# Scalar potential of a factorised wavepacket: NaI in a two-state ionic–covalent model

## Problem

A two-state model describes NaI without rotation. Its electronic basis, covalent $|c\rangle$ and ionic $|i\rangle$, does not depend on the separation $R$. At one fixed separation $R_0$,

$$H_{BO}=\begin{pmatrix}E-\Delta/2&V\\V&E+\Delta/2\end{pmatrix},$$

with real $E,\Delta,V$ and the order $(c,i)$. The radial wavefunction, multiplied by $R$, is factorised as $\Psi=\chi(R,t)\Phi_R(t)$ with $\langle\Phi|\Phi\rangle=1$ at each $R$. Up to a common phase, $\Phi=(\sqrt{1-n},\sqrt n\,e^{i\varphi})$.

Three wavepacket runs with different initial states are each read at one instant at $R_0$. The gauge is $\langle\Phi|\partial_t\Phi\rangle=0$, and $\epsilon$ is the scalar potential in the equation for $\chi$. A prime means $\partial/\partial R$. The readings are made up for this exercise and rounded.

| Run | $n$ | $\varphi$ (rad) | $n'$ (Å⁻¹) | $\varphi'$ (Å⁻¹) | $\epsilon$ (meV) |
|---|---|---|---|---|---|
| 1 | 0.20 | 0.40 | 0.8 | 8.0 | 68.5 |
| 2 | 0.50 | 2.50 | 1.5 | 12.0 | 5.2 |
| 3 | 0.80 | 1.20 | −1.0 | 15.0 | 83.1 |

The standard errors, independent of one another, are 0.005 for $n$, 0.01 rad for $\varphi$, 0.1 Å⁻¹ for $n'$, 0.5 Å⁻¹ for $\varphi'$ and 0.5 meV for $\epsilon$. The masses are 22.990 amu for Na and 126.904 amu for I.

(a) Derive the coupled equations for $\chi$ and $\Phi$, and show that the partial norm is conserved.
(b) Express $\epsilon$ through the tabulated quantities.
(c) Infer $E$, $\Delta$, $V$ and the adiabatic gap.
(d) Derive their standard errors.

## Solution

### (a) Coupled equations

For several nuclei let $P_\alpha=-i\hbar\nabla_\alpha$ and $H=\sum_\alpha P_\alpha^2/2M_\alpha+H_{BO}$. Brackets integrate over the electrons alone. Make the action $\int dt\,\langle\langle\Psi|H-i\hbar\partial_t|\Psi\rangle\rangle$, where double brackets integrate over electrons and nuclei, stationary with a multiplier $\mu(R,t)$ for the partial norm. Varying $\chi^*$ and $\Phi^*$ gives

$$\langle\Phi|(H-i\hbar\partial_t)\chi\Phi\rangle=0,\qquad \chi^*(H-i\hbar\partial_t)\chi\Phi=\mu\Phi .$$

Projecting the second condition on $\Phi$ and using the first gives $\mu=0$. Where $\chi\neq0$, therefore, $(H-i\hbar\partial_t)\chi\Phi=0$.

Define the real vector potential $A_\alpha=\langle\Phi|P_\alpha\Phi\rangle$. The product rule reads

$$P_\alpha(\chi\Phi)=\Phi(P_\alpha+A_\alpha)\chi+\chi(P_\alpha-A_\alpha)\Phi .$$

Applied twice, it gives

$$P_\alpha^2(\chi\Phi)=\Phi(P_\alpha+A_\alpha)^2\chi+2[(P_\alpha+A_\alpha)\chi]\cdot(P_\alpha-A_\alpha)\Phi+\chi(P_\alpha-A_\alpha)^2\Phi .$$

Collect the last two terms in

$$U_{en}=\sum_\alpha\frac1{M_\alpha}\left[\frac{(P_\alpha-A_\alpha)^2}{2}+\left(\frac{P_\alpha\chi}{\chi}+A_\alpha\right)\cdot(P_\alpha-A_\alpha)\right].$$

The Schrödinger equation becomes

$$\Phi\left[\sum_\alpha\frac{(P_\alpha+A_\alpha)^2}{2M_\alpha}-i\hbar\partial_t\right]\chi+\chi\left[H_{BO}+U_{en}-i\hbar\partial_t\right]\Phi=0 .$$

Projection on $\Phi$ gives the nuclear equation. Putting it back and dividing by $\chi$ gives the electronic one:

$$\boxed{\left[\sum_\alpha\frac{(P_\alpha+A_\alpha)^2}{2M_\alpha}+\epsilon\right]\chi=i\hbar\partial_t\chi,\qquad [H_{BO}+U_{en}-\epsilon]\Phi=i\hbar\partial_t\Phi}$$

$$\epsilon=\langle\Phi|H_{BO}+U_{en}-i\hbar\partial_t|\Phi\rangle .$$

**Partial norm.** $U_{en}$ differentiates in $R$, so at fixed $R$ it is not a Hermitian operator on electronic functions. For $\langle\Phi|\Phi\rangle=1$ its expectation value is nevertheless real. Since $\langle\Phi|(P_\alpha-A_\alpha)\Phi\rangle=0$, the term with $\chi$ drops out. Differentiating $A_\alpha$ gives

$$-\hbar^2\langle\Phi|\nabla_\alpha^2\Phi\rangle=\hbar^2\langle\nabla_\alpha\Phi|\nabla_\alpha\Phi\rangle-i\hbar\nabla_\alpha\cdot A_\alpha .$$

The expansion of $(P_\alpha-A_\alpha)^2$ contributes $+i\hbar\nabla_\alpha\cdot A_\alpha-A_\alpha^2$, so

$$\langle\Phi|U_{en}|\Phi\rangle=\sum_\alpha\frac{\hbar^2\langle\nabla_\alpha\Phi|\nabla_\alpha\Phi\rangle-A_\alpha^2}{2M_\alpha}.$$

To show that the equations of motion conserve the norm, fix the scalar potential by the stated gauge, $\epsilon=\langle\Phi|H_{BO}+U_{en}|\Phi\rangle$, and require $N(R,t)=\langle\Phi|\Phi\rangle$ to be 1 at the initial time alone. Projecting the electronic equation on $\Phi$ gives

$$i\hbar\langle\Phi|\partial_t\Phi\rangle=\langle\Phi|H_{BO}+U_{en}|\Phi\rangle-\epsilon N=\epsilon(1-N),$$

and hence, at each $R$,

$$\partial_tN=2\,\mathrm{Re}\langle\Phi|\partial_t\Phi\rangle=\frac2\hbar(1-N)\,\mathrm{Im}\,\epsilon .$$

This equation is linear and homogeneous in $1-N$, whatever the value of $\mathrm{Im}\,\epsilon$. Since $1-N$ vanishes initially, it stays zero, and the partial norm is conserved. A change of gauge multiplies $\Phi$ by a phase and leaves $N$ unchanged.

### (b) Scalar potential of the model

For the radial motion $M$ is the reduced mass, 19.46 amu. Let $\kappa=\hbar^2/2M$, which is 0.107 meV Å², and $w=\sqrt{n(1-n)}$. In the stated gauge the time-derivative term of $\epsilon$ vanishes. Inserting $\Phi$ gives

$$\epsilon=E+\Delta\left(n-\tfrac12\right)+2Vw\cos\varphi+g,\qquad g=\kappa\left[\frac{n'^2}{4w^2}+w^2\varphi'^2\right].$$

Here $g=\langle\Phi|U_{en}|\Phi\rangle$. A common phase of $\Phi$ cancels in $g$.

### (c) Inversion

Set $a=n-\frac12$, $b=2w\cos\varphi$ and $y=\epsilon-g$. Each run gives one linear equation, $E+a_k\Delta+b_kV=y_k$.

| Run | $a$ | $b$ | $g$ (meV) | $y$ (meV) |
|---|---|---|---|---|
| 1 | −0.300 | 0.737 | 1.21 | 67.3 |
| 2 | 0 | −0.801 | 4.11 | 1.09 |
| 3 | 0.300 | 0.290 | 4.03 | 79.1 |

Write $a_{k1}=a_k-a_1$, and likewise for $b$ and $y$. Subtracting run 1 removes $E$. With $D=a_{21}b_{31}-a_{31}b_{21}$, equal to 0.789,

$$\Delta=\frac{y_{21}b_{31}-y_{31}b_{21}}{D},\qquad V=\frac{a_{21}y_{31}-a_{31}y_{21}}{D},\qquad E=y_1-a_1\Delta-b_1V .$$

The eigenvalues of $H_{BO}$ are $E\pm G/2$, with gap $G=2\sqrt{V^2+\Delta^2/4}$. The data give

- $E$ = 45.0 meV
- $\Delta$ = 60.5 meV
- $V$ = 54.8 meV
- $G$ = 125.2 meV

The sign of $V$ belongs to the chosen basis: reversing $|i\rangle$ shifts $\varphi$ by $\pi$ and changes $V$ to $-V$.

### (d) Errors

Let $K$ have the rows $(1,a_k,b_k)$, and let $x=(E,\Delta,V)^T$. Linearising $y_k-(Kx)_k=0$ in the data and in $x$ gives $\delta x=K^{-1}u$, where

$$u_k=\delta\epsilon_k+p_k\,\delta n_k+2Vw_k\sin\varphi_k\,\delta\varphi_k-\frac{\kappa n'_k}{2w_k^2}\,\delta n'_k-2\kappa w_k^2\varphi'_k\,\delta\varphi'_k ,$$

$$p_k=-\Delta-\frac{V(1-2n_k)\cos\varphi_k}{w_k}+\kappa(1-2n_k)\left[\frac{n_k'^2}{4w_k^4}-\varphi_k'^2\right].$$

The coefficient $p_k$ contains the change of $K$ as well as that of $g$. For independent errors the variance $s_k^2$ of $u_k$ is the sum of the squared terms, each with its standard error. The values of $s_k$ are 0.89, 0.74 and 0.70 meV. Hence

$$\mathrm{Cov}(x)=K^{-1}\,\mathrm{diag}(s_1^2,s_2^2,s_3^2)\,(K^{-1})^T .$$

The errors of $\Delta$ and $V$ are correlated, so the gap needs the combined row:

$$\delta G=\frac{\Delta\,\delta\Delta/4+V\,\delta V}{G/4},\qquad \sigma_G^2=\sum_k\left[\frac{\Delta(K^{-1})_{\Delta k}/4+V(K^{-1})_{Vk}}{G/4}\right]^2s_k^2 .$$

| Quantity | Value (meV) | Standard error (meV) |
|---|---|---|
| $E$ | 45.0 | 0.5 |
| $\Delta$ | 60.5 | 1.9 |
| $V$ | 54.8 | 0.7 |
| $G$ | 125.2 | 1.6 |

Leaving out $g$ would replace $y$ by $\epsilon$ and change $V$ by $(K^{-1}g)_V$, which is −1.1 meV. This shift exceeds the standard error of $V$, so the inversion needs the term from $U_{en}$. The inferred values belong to the two-state model and the made-up readings.

The plot below shows the $V$ that each pair of runs requires at a given $\Delta$, with all readings held at their tabulated values. The two lines with $g$ cross at the inferred $\Delta$ and $V$. Without $g$ the crossing moves to a lower $V$ and a larger $\Delta$, from 60.5 to 64.3 meV.

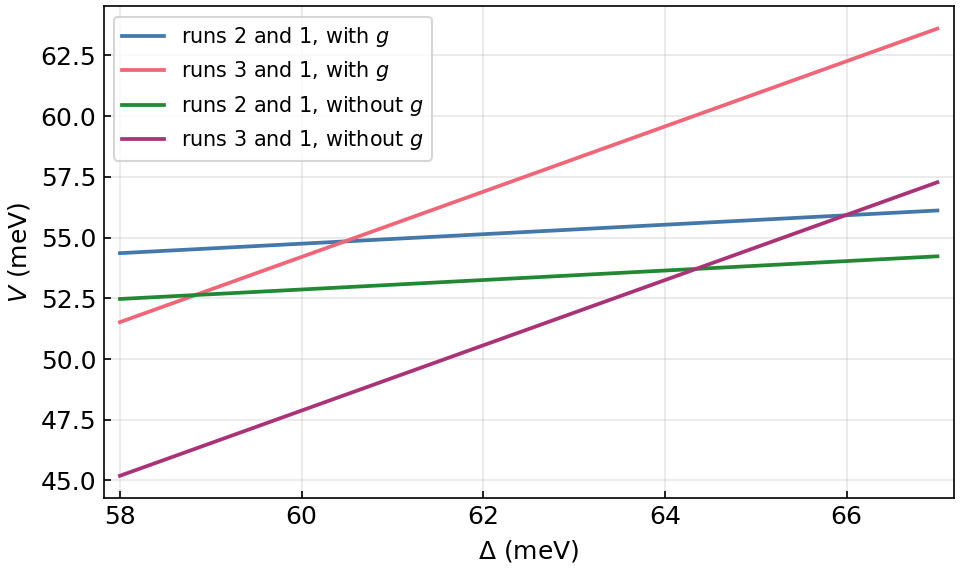

